## Question: why does the in-plane modulus drop out of the Lifshitz contraction of graphene?

I am working through the membrane effect for a graphene sheet. The flexural (ZA) branch obeys $\rho\omega^2=\kappa q^4+\sigma q^2$, with areal mass density $\rho$, bending rigidity $\kappa$ and tension $\sigma$. A relative change of area $\varepsilon$ produces $\sigma=(\lambda+\mu)\varepsilon$, so at zero tension

$$\gamma_{ZA}=-\frac{d\ln\omega}{d\ln A}=-\frac{\lambda+\mu}{2\kappa q^2}.$$

Summing over modes and dividing by the modulus $\lambda+\mu$ gives

$$\alpha_A=-\frac{k_B}{4\pi\kappa}\ln\frac{q_T}{q_{\min}},\qquad \hbar\omega(q_T)\sim k_BT .$$

The Lamé constants have cancelled. This seems to rest on treating the flexural modes as independent of one another. Where exactly does that assumption enter, what is the first correction without it, and how large is the correction at 300 K? I have two cases in mind: a sheet under a tension of 1 N/m, and a tension-free sheet on SiO₂ whose ZA branch has a gap.

For numbers, please use a model sheet with assumed values $\kappa=$ 1 eV, $\rho=$ 7.5 × 10⁻⁷ kg/m², a two-dimensional Young's modulus $Y=$ 350 N/m and a gap $\hbar\omega_0=$ 5 meV.

---

## Answer

The modulus cancels because **uniform** stretching is the one kind of stretching that the derivation keeps. Bending waves also stretch the sheet non-uniformly. That couples them to one another, and the first correction is proportional to $Y$. It is positive, so it weakens the contraction. For your model sheet it amounts to 15 % of the leading term under tension and 8.4 % on the oxide.

### Premises

Lengths, wavevectors and $\rho$ refer to the flat reference sheet of area $A$, and $\alpha_A=d\varepsilon/dT$ at fixed external tension $\sigma$, positive when tensile. The elastic constants do not depend on temperature. The oxide is a rigid support that acts on the height $h$ through a spring constant per area $K=\rho\omega_0^2$ and lets the sheet slide freely. The elastic energy is

$$E=\int d^2r\left[\frac{\kappa}{2}(\nabla^2h)^2+\frac K2h^2+\frac\lambda2u_{ii}^2+\mu u_{ij}u_{ij}\right],$$

$$u_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i+\partial_ih\,\partial_jh).$$

At fixed tension the relevant energy is $E-\sigma A\varepsilon$. With $g(\sigma,T)$ the corresponding free energy per area, $\varepsilon=-\partial g/\partial\sigma$.

### Where the assumption enters

Split the strain into its average over the sheet and the rest.

**The average part.** Let $\bar u_{ij}$ be the average of $u_{ij}$. Its trace is $\varepsilon$ plus half the area average of $|\nabla h|^2$. Hence

$$-\sigma A\varepsilon=-\sigma A\bar u_{ii}+\frac\sigma2\int d^2r\,|\nabla h|^2 .$$

The variable $\bar u_{ij}$ now appears in a quadratic form that does not contain $h$. Integrating it out contributes $-\sigma^2/[2(\lambda+\mu)]$ to $g$, apart from a term independent of $\sigma$. What remains for $h$ is the tension term $\sigma q^2$ of your dispersion relation, with $\sigma$ the external tension. The uniform stretching caused by the bending waves is thus fully included.

**The rest.** At each nonzero wavevector $\mathbf Q$ there is also a strain energy of fourth order in $h$. The formula you quote sets it to zero. This is the assumption: given $\sigma$, the flexural modes are independent oscillators with

$$\rho\omega^2=\kappa q^4+\sigma q^2+K. \tag{1}$$

Under it, the entropy of a mode depends on $\omega/T$ alone, so $\omega\,\partial S/\partial\omega=-k_BC(x)$, where $x=\hbar\omega/k_BT$ and $C(x)=(x/2)^2/\sinh^2(x/2)$. The Maxwell relation $\partial\varepsilon/\partial T=\partial(S/A)/\partial\sigma$ then gives

$$\alpha_0=-k_B\int\frac{d^2q}{(2\pi)^2}\,C(x)\,\frac{q^2}{2\rho\omega^2}\equiv-\frac{k_B}{8\pi\kappa}L. \tag{2}$$

No in-plane modulus appears in (2), because the term $-\sigma^2/[2(\lambda+\mu)]$ in $g$ does not depend on temperature. In your route it appears twice, once in $\gamma$ and once in the compressibility, and cancels.

### The leading term, with its cutoff fixed

To compare a correction with the leading term, "of order $k_BT$" has to become a number.

**On the oxide** ($\sigma=0$), put $x_0=\hbar\omega_0/k_BT$. Equation (1) gives $q^3dq/(\kappa q^4+K)=dx/(2\kappa x)$, so

$$L_K=\int_{x_0}^\infty\frac{C(x)}x\,dx=\frac{x_0}{e^{x_0}-1}-\ln(1-e^{-x_0}). \tag{3}$$

For $x_0\to0$ this tends to $1-\ln x_0$.

**Under tension** ($K=0$), put $a=\kappa q^2/\sigma$ and $s=\hbar\sigma/(\sqrt{\kappa\rho}\,k_BT)$. Then

$$L_\sigma=\int_0^\infty\frac{C\!\left(s\sqrt{a^2+a}\right)}{1+a}\,da. \tag{4}$$

For $s\to0$, integration by parts gives $-\ln s-\int_0^\infty C'(y)\ln y\,dy$. The same integration by parts in (3) shows that the constant is 1, so $L_\sigma\to1-\ln s$.

Both limits are $L=2\ln(q_T/q_{\min})$, which is your formula, if

$$\hbar\sqrt{\kappa/\rho}\;q_T^2=e\,k_BT,$$

with $q_{\min}=\sqrt{\sigma/\kappa}$ under tension and $q_{\min}=(K/\kappa)^{1/4}$ on the oxide. Here $e$ is the base of natural logarithms. The numbers below use (3) and (4) themselves.

### Restoring the coupling

**Step 1: eliminate the in-plane displacements.** Take $\mathbf Q$ along $x$ and let $w$ be the Fourier component of $\frac12(\partial_yh)^2$ at $\mathbf Q$. The displacements can adjust $u_{xx}$ and $u_{xy}$ freely, but $u_{yy}=w$ is fixed by the height profile. Minimising the strain energy gives $u_{xy}=0$ and $u_{xx}=-\lambda w/(\lambda+2\mu)$, and leaves the energy per area

$$\frac Y2|w|^2,\qquad Y=\frac{4\mu(\lambda+\mu)}{\lambda+2\mu}.$$

In classical statistics, integrating out the displacements gives this same energy plus a term independent of $h$. The correction below is classical for that reason.

With $h=\sum_{\mathbf k}h_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}$, the coupling energy is

$$H_4=\frac{AY}{8}\sum_{\mathbf Q\neq0}\left|\sum_{\mathbf k}k_\perp^2\,h_{\mathbf k}h_{\mathbf Q-\mathbf k}\right|^2,$$

where $k_\perp$ is the component of $\mathbf k$ perpendicular to $\mathbf Q$.

**Step 2: average it over independent modes.** To first order in $Y$, the free energy per area changes by $f_1=\langle H_4\rangle/A$, taken with

$$\langle|h_{\mathbf k}|^2\rangle=\frac{G(k)}A,\qquad G(k)=\frac{k_BT}{\kappa k^4+\sigma k^2+K}.$$

Two pairings of the four amplitudes contribute equally. The third would need $\mathbf Q=0$, which has already been dealt with. Writing $\mathbf p=\mathbf Q-\mathbf k$,

$$f_1=\frac Y4\int\!\!\int\frac{d^2k\,d^2p}{(2\pi)^4}\,\frac{|\mathbf k\times\mathbf p|^4}{|\mathbf k+\mathbf p|^4}\,G(k)G(p).$$

**Step 3: do the angle.** Let $r<1$ be the ratio of the smaller to the larger wavevector. The series

$$\frac{\sin\theta}{1+2r\cos\theta+r^2}=\sum_{n\ge1}(-r)^{n-1}\sin n\theta,$$

multiplied by $\sin\theta$, becomes a cosine series. Its constant term is $\frac12$, its $\cos\theta$ coefficient is $-\frac r2$, and its $\cos m\theta$ coefficients for $m\ge2$ are $-\frac12(1-r^2)(-r)^{m-2}$. The mean square of this series is therefore

$$\left\langle\frac{\sin^4\theta}{(1+2r\cos\theta+r^2)^2}\right\rangle=\frac14+\frac{r^2}8+\frac{1-r^2}8=\frac38 .$$

The dependence on $r$ has gone. The angular average of the kernel in $f_1$ is $\frac38\min(k,p)^4$.

**Step 4: differentiate with respect to tension.** Use $a=k^2$ and $b=p^2$ as variables, and $\partial G/\partial\sigma=-aG^2/k_BT$. The strain shift $\delta\varepsilon=-\partial f_1/\partial\sigma$ is

$$\delta\varepsilon=\frac{3Y}{256\pi^2k_BT}\int_0^\infty\!\!\int_0^\infty da\,db\,\min(a,b)^2\,a\,G(a)^2G(b). \tag{5}$$

Every factor is positive, so the coupling expands the sheet relative to the independent-mode result.

### The two integrals

**Under tension.** Measure $a$ and $b$ in units of $\sigma/\kappa$. The prefactor becomes $3Y(k_BT)^2/(256\pi^2\kappa^2\sigma)$, and after the integration over $b$ the remaining integral is

$$\int_0^\infty\left[\frac{a-\ln(1+a)}{a(1+a)^2}+\frac{a\ln(1+1/a)}{(1+a)^2}\right]da .$$

Substituting $a\to1/a$ in the second term turns it into $\ln(1+a)/[a(1+a)^2]$, which cancels the logarithm in the first. What is left is $\int_0^\infty da/(1+a)^2=1$. Hence

$$\delta\varepsilon_\sigma=\frac{3Y(k_BT)^2}{256\pi^2\kappa^2\sigma}.$$

**On the oxide.** Measure $a$ and $b$ in units of $\sqrt{K/\kappa}$. The prefactor is the same with $\sigma$ replaced by $\sqrt{\kappa K}$, and the remaining integral is

$$\int_0^\infty\frac{a^3\left(\frac\pi2-\arctan a\right)+a\,(a-\arctan a)}{(1+a^2)^2}\,da .$$

With $a=\tan t$ the integrand becomes

$$\left(\tfrac\pi2-t\right)\tan t+\sin^2t-\tfrac\pi2\sin t\cos t .$$

Over $0<t<\pi/2$ the last two terms integrate to $\frac\pi4-\frac\pi4=0$. The first gives $\int_0^{\pi/2}u\cot u\,du=\frac\pi2\ln2$. Hence

$$\delta\varepsilon_K=\frac{\pi\ln2}{2}\,\frac{3Y(k_BT)^2}{256\pi^2\kappa^2\sqrt{\kappa K}}.$$

### The correction to the expansion coefficient

At fixed $\sigma$ and $K$ both shifts grow as $T^2$, so $\delta\alpha=2\,\delta\varepsilon/T$. Define the tension scale

$$\sigma_*=\frac{3Yk_BT}{16\pi\kappa}.$$

Dividing by the magnitude of (2) gives

$$\boxed{\;\frac{\delta\alpha}{|\alpha_0|}=\frac{\sigma_*}{\sigma L_\sigma}\ \text{(tension)},\qquad\frac{\delta\alpha}{|\alpha_0|}=\frac{\pi\ln2}{2}\,\frac{\sigma_*}{\sqrt{\kappa K}\,L_K}\ \text{(oxide)}\;}$$

So the in-plane stiffness returns at first order, through $Y$. The combination $\sqrt{\kappa K}$ does for the supported sheet what $\sigma$ does for the stretched one.

Tension $\sigma$, or its counterpart $\sqrt{\kappa K}$ on the oxide, is varied in the plot of $\delta\alpha/|\alpha_0|$, with $T=$ 300 K, $\kappa=$ 1 eV, $\rho=$ 7.5 × 10⁻⁷ kg/m² and $Y=$ 350 N/m held fixed. The relative correction falls as either quantity grows, and the two curves stay close together, with the oxide slightly higher.

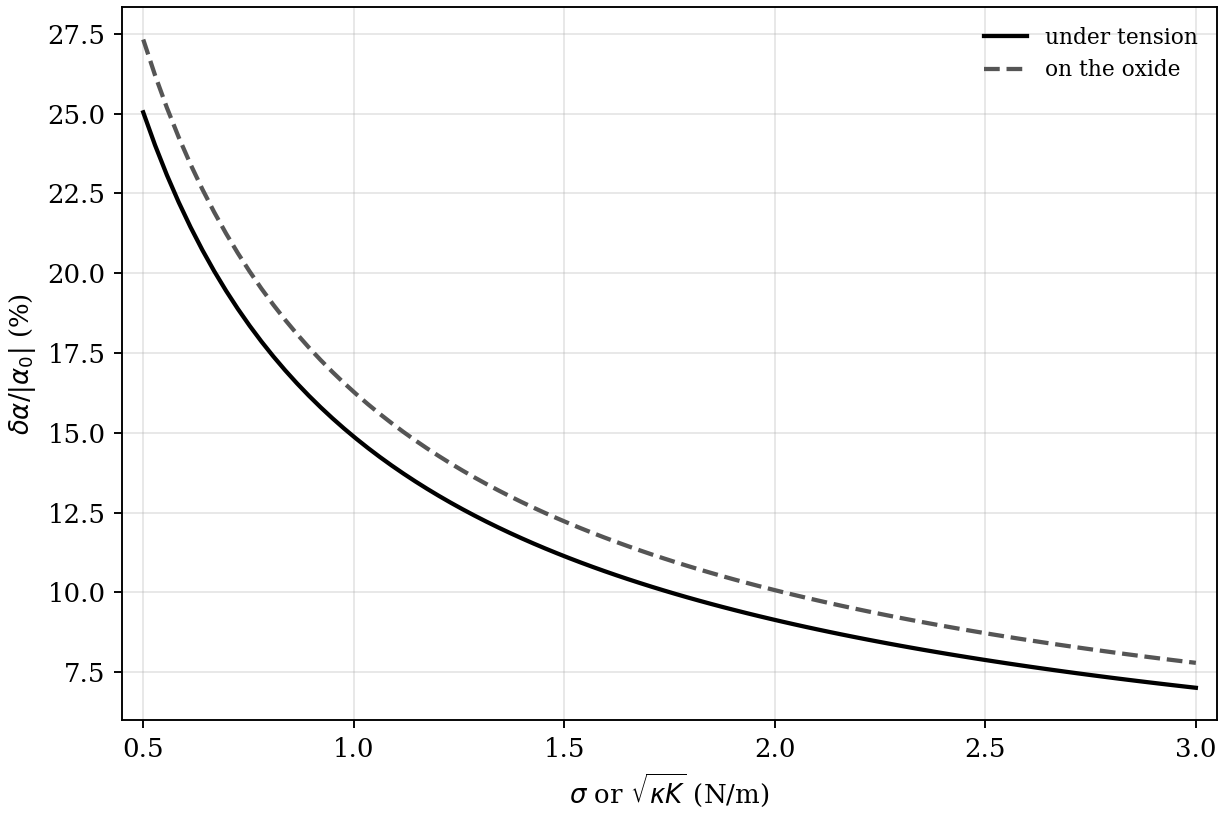

### Numbers for the model sheet

At 300 K the scale is $\sigma_*=$ 0.540 N/m. With the assumed parameters from your question:

| Quantity | Under tension | On the oxide |
|---|---|---|
| $\sigma$ or $\sqrt{\kappa K}$ (N/m) | 1 | 2.63 |
| $L$ | 3.63 | 2.64 |
| $\alpha_0$ (1/K) | −1.24 × 10⁻⁵ | −9.07 × 10⁻⁶ |
| $\delta\alpha$ (1/K) | 1.85 × 10⁻⁶ | 7.66 × 10⁻⁷ |
| $\delta\alpha/\lvert\alpha_0\rvert$ (%) | 15 | 8.4 |
| $\alpha_0+\delta\alpha$ (1/K) | −1.06 × 10⁻⁵ | −8.30 × 10⁻⁶ |

These are values of the model, since $\kappa$, $\rho$, $Y$ and the gap were assumed.

The gap matters more for the correction than for the leading term. Halving $\hbar\omega_0$ doubles $\delta\alpha$, because $\sqrt{\kappa K}=\omega_0\sqrt{\kappa\rho}$, while in the limit $x_0\to0$ it adds just $\ln2$ to $L_K$. With an assumed gap of 2 meV in place of 5 meV, the ratio on the oxide rises to 16 %.

### The share of pairs below the thermal cutoff

The leading term above uses quantum occupation, whereas (5) uses equipartition at all wavevectors. The integrals themselves show how much of $\delta\varepsilon$ comes from pairs below the thermal cutoff. Stop both $k$ and $p$ at $q_T$ and compare with the full result. Pairs with both wavevectors below $q_T$ supply 88 % of $\delta\varepsilon$ under tension and 73 % on the oxide with the 5 meV gap.

The remainder comes from pairs in which at least one mode has $\hbar\omega>e\,k_BT$. Equipartition is a premise of the estimate for both parts. The percentages in the table are therefore the first-order **classical** correction, and more than half of the strain shift behind each comes from pairs below the thermal cutoff.

### What to keep from your formula

The statement "independent of the in-plane modulus" belongs to independent flexural modes at fixed tension. Within the premises above, the next term is

$$\alpha_A=-\frac{k_B}{8\pi\kappa}\left[L_\sigma-\frac{3Yk_BT}{16\pi\kappa\sigma}\right]$$

for the stretched sheet. For the supported sheet, replace $L_\sigma$ by $L_K$ and $1/\sigma$ by $\pi\ln2/(2\sqrt{\kappa K})$. The second term in the bracket is linear in $T$ and in $Y$, and it is below one fifth of the first in all three numerical cases given here.